# Electron vapour over a hot metal and the contact potential

Electrons evaporate from a hot metal, much as atoms evaporate from a solid. This guide derives three statements about that vapour, twice over:

$$n = 2\left(\frac{2\pi m kT}{h^2}\right)^{3/2} e^{-W/kT},\qquad J = A T^2 e^{-W/kT},\qquad \psi_1-\psi_2=\frac{W_2-W_1}{e}.$$

Here $n$ is the number density of electrons just outside the metal in equilibrium, $J$ is the emission current density, and $A = 4\pi m e k^2/h^3$. The third formula gives the difference in outer potential between two connected conductors at the same temperature.

Route A compares free energies and needs no model of the metal's interior. Route B counts electrons that climb out of a free-electron metal, then applies the second law to a circuit. At each **Predict**, cover the lines below it and write down your answer before reading on.

## Conventions and the worked case

- The elementary charge $e$ is positive, so an electron has charge $-e$ and potential energy $-e\psi$ where the electrostatic potential is $\psi$. Its mass is $m$.
- $J$ is the magnitude of the charge current density carried by electrons leaving the surface.
- The **outer potential** $\psi$ is the potential at a point just outside the surface. This point is taken far enough out that the short-range surface forces and the image force can be left out, and close enough that the potential has not yet changed through fields of longer range.
- The **work function** $W$ is the energy of an electron at rest at that outer point, minus the electrochemical potential of electrons in the metal. It is taken at the temperature $T$ of the metal.

The worked case is a model metal filament at 2500 K with an assumed work function $W_1$ of 4.5 eV. A second model metal at the same temperature has an assumed work function $W_2$ of 4.0 eV. The thermal energy $kT$ is 0.215 eV, so $W_1/kT$ is 20.9.

## Route A: equal electrochemical potentials

### Step A1. The condition for equilibrium

Put the metal in a closed, evacuated chamber at fixed temperature and volume. Equilibrium then minimises the Helmholtz energy $F$ of metal and vapour together. The metal is large enough that moving one electron changes neither its electrochemical potential nor $\psi$.

Write the electrochemical potential inside the metal as

$$\tilde\mu = \mu - e\phi ,$$

where $\phi$ is the inner electrostatic potential and $\mu$ is the remaining, chemical part.

**Predict:** if $dN$ electrons move from metal to vapour, what must hold at the minimum of $F$?

The change is $dF = (\tilde\mu_{\rm vap}-\tilde\mu)\,dN$. Since $dN$ may have either sign, a minimum requires

$$\tilde\mu_{\rm vap}=\tilde\mu .$$

The definition of the work function reads, in the same symbols,

$$W = -e\psi-\tilde\mu = e(\phi-\psi)-\mu .$$

The work function therefore contains the potential step $\phi-\psi$ across the surface as well as the chemical part $\mu$.

### Step A2. One electron in the vapour

Take a small region of volume $V$ at the outer point. An electron there has energy $-e\psi+p^2/2m$. Each phase-space cell of size $h^3$ holds one orbital state, and each orbital state has two spin states. The single-electron partition function is

$$Z_1=\frac{2V}{h^3}\,e^{e\psi/kT}\int e^{-p^2/2mkT}\,d^3p .$$

**Predict:** the momentum integral is a product of three equal Gaussian integrals. What is its value?

Each factor is $(2\pi mkT)^{1/2}$, so the product is $(2\pi mkT)^{3/2}$. With the thermal wavelength $\lambda = h/\sqrt{2\pi mkT}$,

$$Z_1=\frac{2V}{\lambda^3}\,e^{e\psi/kT}.$$

For the filament temperature $\lambda$ is 1.49 nm.

### Step A3. Many electrons in the vapour

Treat the vapour as a dilute classical gas of $N$ electrons. Their mutual repulsion enters through the mean potential $\psi$ and in no other way. Then $Z_N=Z_1^N/N!$, and Stirling's formula for large $N$ gives

$$F_{\rm vap}=-kT\left(N\ln Z_1-N\ln N+N\right).$$

**Predict:** differentiate with respect to $N$ at fixed $T$, $V$ and $\psi$. Where does the density appear?

The derivative of $-N\ln N+N$ is $-\ln N$, so

$$\tilde\mu_{\rm vap}=-kT\ln\frac{Z_1}{N}=-e\psi+kT\ln\frac{n\lambda^3}{2},\qquad n=\frac NV .$$

The first term is the electrostatic energy. The second is the chemical potential of an ideal gas with two spin states.

### Step A4. The vapour density

Set this equal to $\tilde\mu=-e\psi-W$ from Step A1.

**Predict:** which quantity drops out?

The outer potential cancels, leaving $kT\ln(n\lambda^3/2)=-W$. Hence

$$n=\frac{2}{\lambda^3}\,e^{-W/kT}=2\left(\frac{2\pi mkT}{h^2}\right)^{3/2}e^{-W/kT}.$$

For the model filament this is 5.12 × 10¹¹ electrons per cm³. The product $n\lambda^3$ is 1.70 × 10⁻⁹, far below one, so the classical count used in Step A3 is consistent with its own result.

### Step A5. From density to current

The vapour velocities follow the Maxwell distribution. Let $x$ be the direction normal to the surface. The number of electrons striking unit area in unit time is

$$\Phi=n\int_0^\infty v_x\sqrt{\frac{m}{2\pi kT}}\;e^{-mv_x^2/2kT}\,dv_x=n\sqrt{\frac{kT}{2\pi m}} .$$

**Predict:** the metal is in equilibrium with this rain of electrons. How many must it emit?

If every arriving electron is absorbed, emission must equal arrival, because the vapour density is steady. If a fraction $r$ of the arriving electrons is reflected, absorption and emission are both $(1-r)\Phi$. Take $r=0$.

Now draw the vapour away. Assume that emission depends on the temperature and surface state of the metal and not on the presence of vapour, and that the collecting field leaves $W$ unchanged. The emission current density is then

$$J=e\,n\sqrt{\frac{kT}{2\pi m}}
=\frac{2e\,(2\pi mkT)^{3/2}}{h^3}\sqrt{\frac{kT}{2\pi m}}\;e^{-W/kT}
=\frac{4\pi m e k^2}{h^3}\,T^2e^{-W/kT}.$$

The power of temperature is $3/2$ from the density plus $1/2$ from the speed. The coefficient $A$ is 120 A cm⁻² K⁻², and the model filament emits 0.637 A/cm².

**Predict:** if $W$ does not vary with temperature, does the factor $T^2$ or the exponential contribute more to the temperature sensitivity of $J$ here?

Logarithmic differentiation gives

$$\frac{d\ln J}{d\ln T}=2+\frac{W}{kT}.$$

For the filament the sum is 22.9, of which the prefactor supplies 2. The exponential contributes more.

The emission current density $J$ is plotted on a logarithmic scale against temperature, with the work function held at 4.5 eV. The second curve lets only the factor $T^2$ vary and keeps the exponential at its value for 2500 K. The curves meet at that temperature, and the full $J$ is far steeper than the nearly flat curve for $T^2$ alone.

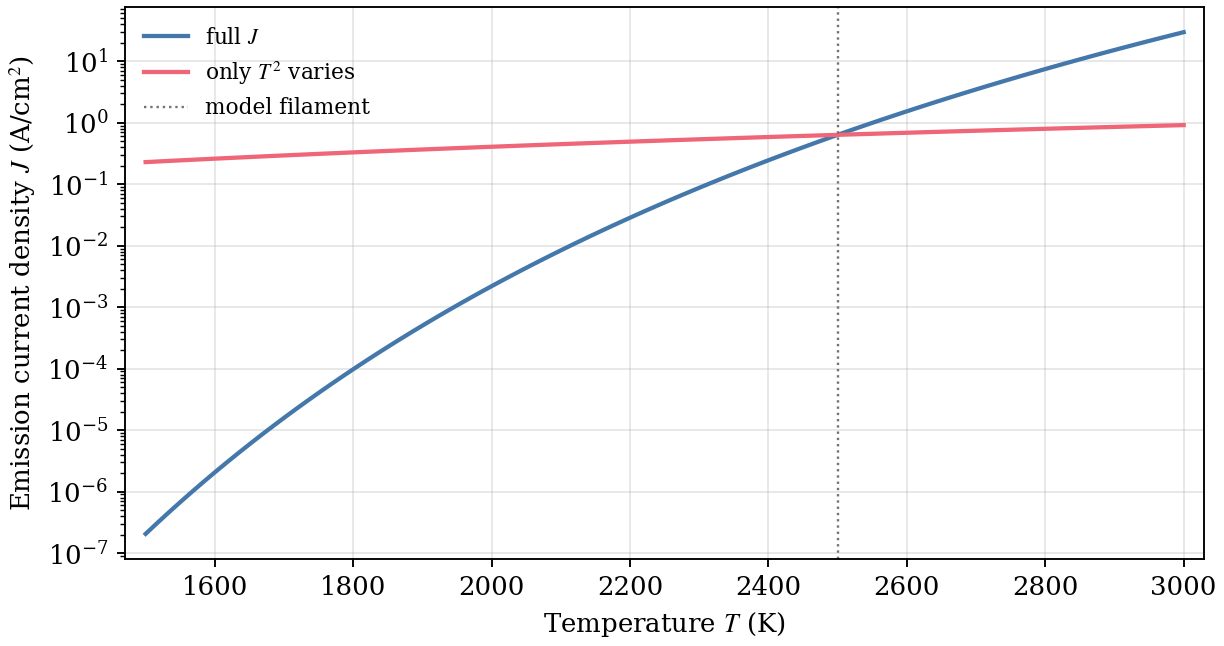

### Step A6. Two connected conductors

Join the filament to the second metal by a wire, with everything at the same temperature. Moving $dN$ electrons through the wire from conductor 1 to conductor 2 changes the Helmholtz energy by $(\tilde\mu_2-\tilde\mu_1)\,dN$. At the minimum $\tilde\mu_1=\tilde\mu_2$.

**Predict:** does this make the two outer potentials equal?

Insert $\tilde\mu_i=-e\psi_i-W_i$ for each conductor:

$$e\psi_1+W_1=e\psi_2+W_2\quad\Longrightarrow\quad \psi_1-\psi_2=\frac{W_2-W_1}{e}.$$

The outer potentials differ whenever the work functions differ. For the model pair $\psi_1-\psi_2$ is −0.500 V: the potential is lower outside the metal with the larger work function.

The inner potentials obey a different relation. From $\mu_1-e\phi_1=\mu_2-e\phi_2$ it follows that $\phi_1-\phi_2=(\mu_1-\mu_2)/e$, which does not contain the surface steps.

**Check yourself:** the vapour outside metal 1 and the vapour outside metal 2 belong to one equilibrium gas. Do their densities agree with a Boltzmann factor in the outer potential?

Dividing the two densities gives

$$\frac{n_1}{n_2}=e^{-(W_1-W_2)/kT}=e^{e(\psi_1-\psi_2)/kT},$$

which is the Boltzmann factor for particles of charge $-e$. For the model pair the ratio is 0.0982.

## Route B: counting escapes and closing a circuit

This route starts afresh. It uses neither the free energy of the vapour nor the equality of electrochemical potentials between two metals.

### Step B1. Electrons inside the metal

Model the metal as a gas of free electrons in a flat potential well with a plane surface normal to $x$. Measure energy from the bottom of the well, so that an electron inside has $E=p^2/2m$. The occupation of each state is the Fermi–Dirac function

$$f(E)=\frac{1}{e^{(E-\zeta)/kT}+1},$$

where $\zeta$ is the chemical potential measured from the well bottom. An electron at rest at the outer point has energy $B$.

**Predict:** express the work function in terms of $B$ and $\zeta$.

It is the outside rest energy minus the chemical potential, both measured from the same zero: $W=B-\zeta$.

### Step B2. Which electrons escape?

The surface is plane, so the momentum components $p_y$ and $p_z$ are conserved. Only the normal energy $E_x=p_x^2/2m$ can be spent on the climb.

**Predict:** what is the escape condition for an electron moving outward?

It is $E_x>B$. Assume that every electron meeting this condition gets out, and that the electrons approaching the surface keep the occupation $f$ when the vapour is drawn away. With two spin states per cell $h^3$, and with $v_x\,dp_x=dE_x$, the emitted current density is

$$J=\frac{2e}{h^3}\int_B^\infty dE_x\iint f\,dp_y\,dp_z .$$

### Step B3. The transverse integral

Let $w=(p_y^2+p_z^2)/2m$. In plane polar coordinates $dp_y\,dp_z$ becomes $2\pi m\,dw$, so

$$\iint f\,dp_y\,dp_z=2\pi m\int_0^\infty\frac{dw}{e^{(w+E_x-\zeta)/kT}+1}
=2\pi mkT\,\ln\!\left(1+e^{-(E_x-\zeta)/kT}\right).$$

Set $y=(E_x-B)/kT$ and $z=e^{-W/kT}$. Then

$$J=\frac{4\pi m e k^2T^2}{h^3}\int_0^\infty\ln\left(1+z e^{-y}\right)dy .$$

**Predict:** for small $z$, what does the integral become?

For positive $t$ the logarithm obeys $t-t^2/2<\ln(1+t)<t$. Put $t=ze^{-y}$ and integrate:

$$z-\frac{z^2}{4}<\int_0^\infty\ln\left(1+z e^{-y}\right)dy<z .$$

To leading order in $z$ this gives

$$J=\frac{4\pi m e k^2}{h^3}\,T^2e^{-W/kT}.$$

The relative error of the leading term is below $z/4$, measured against that term. For the model filament this bound is 2.1 × 10⁻¹⁰.

### Step B4. The density outside

Follow the escaping stream to the outer point. Call the momentum there $\mathbf q$, with $q_y=p_y$, $q_z=p_z$ and $q_x^2/2m=E_x-B$.

**Predict:** the electrons have slowed down. Does their density in phase space change?

The flux in a given energy interval is conserved. Inside it is $(2/h^3)f\,v_x\,dp_x=(2/h^3)f\,dE_x$ per unit transverse momentum area. Outside, $dE_x$ equals $(q_x/m)\,dq_x$. Dividing the flux by the outside speed $q_x/m$ leaves a density $(2/h^3)f$ per unit volume of momentum space. The phase-space density is unchanged.

This covers electrons with $q_x>0$. To supply the others, close the gap with an identical, connected plate at the same temperature, and let the electrons cross without collisions. An incoming electron at the outer point has then either turned back in the gap or come from the opposite plate. In both cases it left the same kind of metal with the same total energy, so its state has the same occupation $f$.

The total energy relative to $\zeta$ is $W+q^2/2m$. Summing over all directions gives

$$n=\frac{2}{h^3}\int\frac{d^3q}{e^{(W+q^2/2m)/kT}+1}.$$

**Predict:** which approximation turns this into the formula of Route A?

Write $t=ze^{-q^2/2mkT}$. The occupation is $t/(1+t)$, which lies between $t-t^2$ and $t$. Keeping the leading term,

$$n=\frac{2}{h^3}\,e^{-W/kT}\int e^{-q^2/2mkT}\,d^3q
=2\left(\frac{2\pi mkT}{h^2}\right)^{3/2}e^{-W/kT}.$$

Integrating $t^2$ shows that the error relative to this term is below $z/2^{3/2}$, which is 3.0 × 10⁻¹⁰ for the filament.

### Step B5. Two metals facing each other

Place plane plates of metals 1 and 2 opposite each other, all at temperature $T$, and connect their backs by a wire. Electrons cross the gap without collisions and are absorbed on arrival. No other path through the vacuum contributes.

Let the electron's potential energy be $U_1=-e\psi_1$ just outside plate 1 and $U_2=-e\psi_2$ just outside plate 2. Let $U_m$ be its highest value between these points, ends included. This allows for a hump produced by the charge of the vapour itself. Electrons pass over the hump classically, without tunnelling.

**Predict:** how does the hump change the current that leaves plate 1 and reaches plate 2?

The required normal energy rises from $B_1$ to $B_1+U_m-U_1$. The integral of Step B3 is otherwise the same, so $W_1$ is replaced by $W_1+U_m-U_1$:

$$J_{1\to2}=AT^2e^{-(W_1+U_m-U_1)/kT},\qquad
J_{2\to1}=AT^2e^{-(W_2+U_m-U_2)/kT}.$$

**Predict:** could the two currents differ in the steady state?

Suppose they did. A net current would circulate through gap and wire with no applied voltage. A sufficiently small motor inserted in the wire would leave part of that current flowing and would deliver work continuously. The energy could come only from the heat of surroundings at a single temperature. The second law, in Kelvin's form, forbids such a cycle. Hence $J_{1\to2}=J_{2\to1}$.

The factor $AT^2$ and the height $U_m$ cancel:

$$W_1-U_1=W_2-U_2\quad\Longrightarrow\quad W_1+e\psi_1=W_2+e\psi_2 ,$$

and therefore

$$\psi_1-\psi_2=\frac{W_2-W_1}{e}.$$

**Check yourself:** in the model pair, which plate emits more strongly, and what holds its surplus back?

Plate 2 has the smaller work function. It emits 6.49 A/cm², against 0.637 A/cm² from plate 1. The outer potential is higher at plate 2, so its electrons must climb an energy $W_1-W_2$ to reach the outer point of plate 1. The factor $e^{-(W_1-W_2)/kT}$ removes the surplus.

## What each route assumes

**Both routes** assume a uniform temperature for the equilibrium results, an outer point as defined at the start, and a vapour dilute enough for classical statistics. Both obtain the stated $J$ under the condition that electrons cross the surface without reflection, and that emitted electrons are drawn away without altering $W$.

**Route A** further assumes:

1. The metal and its vapour exchange electrons and reach the minimum of the Helmholtz energy.
2. The vapour is an ideal gas in a mean electrostatic potential.
3. For the current, emission is the same with and without vapour present.
4. For the contact potential, the wire lets electrons pass until $\tilde\mu$ is uniform.

It assumes nothing about the energy bands of the metal. Its density formula does not depend on the reflected fraction $r$, since no flux enters Steps A1 to A4.

**Route B** further assumes:

1. The electrons inside are free, have mass $m$, and follow Fermi–Dirac statistics. For the current, those approaching the surface keep the Fermi–Dirac occupation when the vapour is drawn away.
2. The surface is plane, so transverse momentum is conserved.
3. Every electron with enough normal energy escapes.
4. Electrons cross the gap without collisions or tunnelling and are absorbed on arrival.
5. For the contact potential, the second law holds for the closed circuit.

It obtains the equality of $W_i+e\psi_i$ as a consequence of balanced currents, where Route A obtains it from the minimum of a free energy.